# Oral examination: gold in silicon with internal sinks

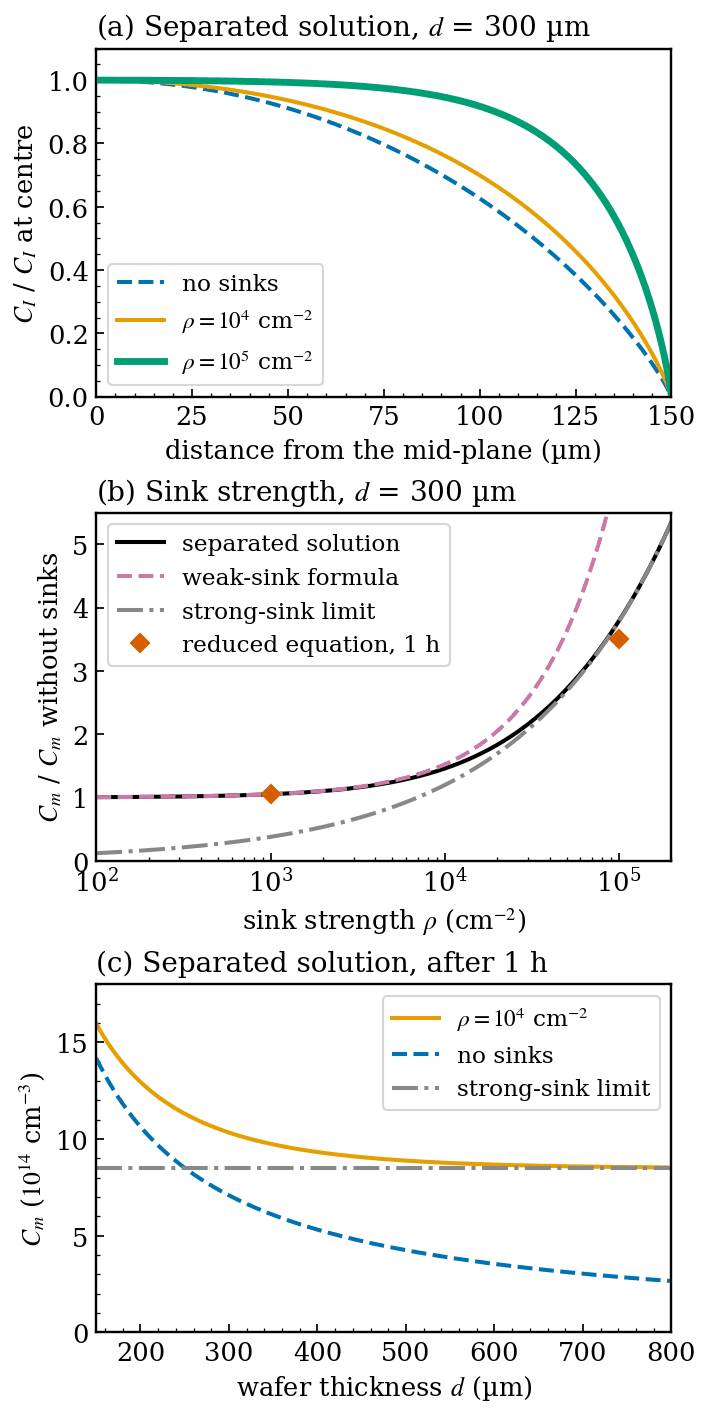

**Examiner:** Interstitial gold takes a lattice site and ejects a silicon self-interstitial, concentration $C_I$. The model uses round values for about 1000 °C, plentiful interstitial gold and uniformly spread sinks of strength $\rho$, such as dislocations. What does the teal curve in (a) say about escape?

**Student:** It is nearly flat through the inner half, so little diffuses out from there. Those self-interstitials vanish at sinks nearby. Only an outer layer drains to the face, with a width of order $1/\sqrt{\rho}$, about 32 µm.

**Examiner:** And the gold concentration at the centre, $C_m$?

**Student:** Teal lies highest, so sinks leave more self-interstitials behind. These push gold back off its sites, and $C_m$ falls.

**Examiner:** Read the vertical axis of (a) again, then follow the black curve in (b) to $\rho = 10^5$ cm⁻².

**Student:** Each curve in (a) is divided by its own central value, so heights can't be compared between wafers. In (b), $C_m$ rises almost fourfold. Local equilibrium fixes the product $C_I C_m$ at the centre, so $C_I$ there has dropped to about a quarter.

**Examiner:** Why does the right-hand diamond lie lower?

**Student:** The black curve assumes $C_I$ far above equilibrium. The diamond's equation lets sinks stop working at equilibrium, and with this many sinks the centre is only about four times above it.

**Examiner:** Now (c). Double the thickness $d$ from 300 to 600 µm.

**Student:** Without sinks, $C_m$ halves. The orange curve loses only about a sixth, because the sinks are as near to the centre as before.

**Examiner:** Which thickness separates the two regimes?

**Student:** Roughly where blue meets grey: there the faces alone would give the same $C_m$ as the sinks alone.

**Examiner:** Where would they meet with four times the sink strength?

**Student:** Blue goes as $1/d$ and stays put. Grey goes as $\sqrt{\rho}$ and doubles. They meet at half the present thickness, beyond the left edge of the panel.